Put a wave function on a uniform grid of spacing $h$ and its second derivative must be built from neighbouring samples. A central stencil of order $2p$ uses $p$ neighbours on each side. The figure first applies such stencils to a single plane wave, then to the one electron of B$^{4+}$, treated nonrelativistically around a fixed point nucleus. In Rydberg units the kinetic operator is $-d^2/dx^2$, so a plane wave of wave number $k$ has kinetic energy $k^2$.

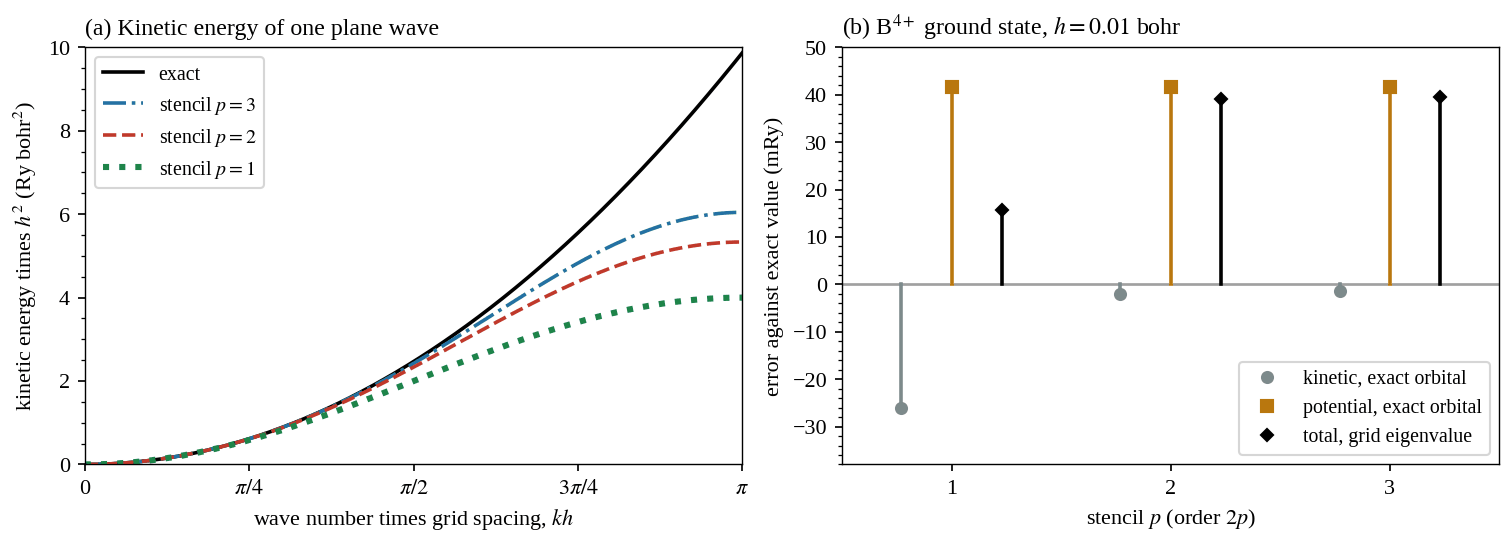

**One wave, three points.** For $p=1$ the stencil multiplies $e^{ikx}$ by $(2-2\cos kh)/h^2$. At $kh=\pi$ neighbouring samples have opposite signs, so the numerator is $2+1+1$, which is where the green curve ends. It arrives there flat because waves with $kh$ just above $\pi$ have the same samples as waves just below, travelling the other way.

**More neighbours.** With $s=\sin(kh/2)$, the exact parabola has the expansion

$$(kh)^2=4s^2+\tfrac43s^4+\tfrac{32}{45}s^6+\dots$$

A stencil of order $2p$ keeps the first $p$ terms. At the right edge $s=1$, so the vertical steps from green to red and from red to blue are the second and third coefficients themselves. The gap from blue up to black is the sum of all the others. Every coefficient is positive, so raising the order shrinks the shortfall without ever reversing it.

**From a wave to an orbital.** The exact radial function is $u=2Z^{3/2}re^{-Zr}$ with $Z=5$, sampled at $r=h,2h,\dots$ and continued to negative $r$ as an odd function. Its typical wave number is $Z$, so $kh\approx0.05$, far to the left in panel (a), where the curves merge. The small shortfall still matters on a scale of mRy. For $p=1$ it is $h^2k^4/12$ at small $kh$, and the orbital has $\langle k^4\rangle=\int_0^\infty u''^2dr=5Z^4$. The kinetic error is therefore

$$-\tfrac{5}{12}Z^4h^2,\qquad Z^4h^2=62.5\ \text{mRy},$$

which can be checked against the first grey point. For $p=2$ this $h^2$ term disappears, and the grey stem collapses. Going on to $p=3$ gains little more: the odd continuation makes $u''$ jump at $r=0$, and a high-order stencil cannot reach its full order across a jump.

**The potential.** The orange stems have equal heights because sampling $-2Z/r$ involves no derivative. Their sign comes from the nucleus. The integrand of the potential energy, $-8Z^4re^{-2Zr}$, starts from zero with a finite slope. Summing it on the grid is the trapezoidal rule, whose leading error here depends only on that initial slope:

$$-\frac{h^2}{12}\left(-8Z^4\right)=+\tfrac23Z^4h^2 .$$

The grid misses some attraction. The norm has no such error, since $u^2$ starts with zero slope.

**The total.** The black diamonds are eigenvalues of the grid matrix, whereas the other two markers use the fixed exact orbital. An eigenvalue is stationary, so a small change of the state alters it only in second order, and grey plus orange should nearly give black. In the first group the leading terms add to

$$\left(\tfrac23-\tfrac5{12}\right)Z^4h^2=\tfrac14Z^4h^2 .$$

Work this out in mRy and compare it with the first diamond. In the next two groups almost nothing is left to subtract, and the diamonds climb nearly to the orange squares. The better derivative has made the energy more than twice as wrong, because it removed the error that was cancelling another.

**What must be accurate.** The remedy is to change how $u$ is continued past the nucleus. If the smooth formula for $u$ is used at negative $r$ instead of the odd continuation, the total error for $p=2$ falls to order $h^4$, about $-0.009$ mRy at this spacing. The sampled potential is unchanged, so its orange error is still there. The kinetic part must now carry $-\tfrac23Z^4h^2$ to cancel it: a grey stem as long as the orange one, pointing down. An accurate eigenvalue needs the wave equation to hold accurately at each grid point; it does not need the kinetic and potential sums to be accurate separately.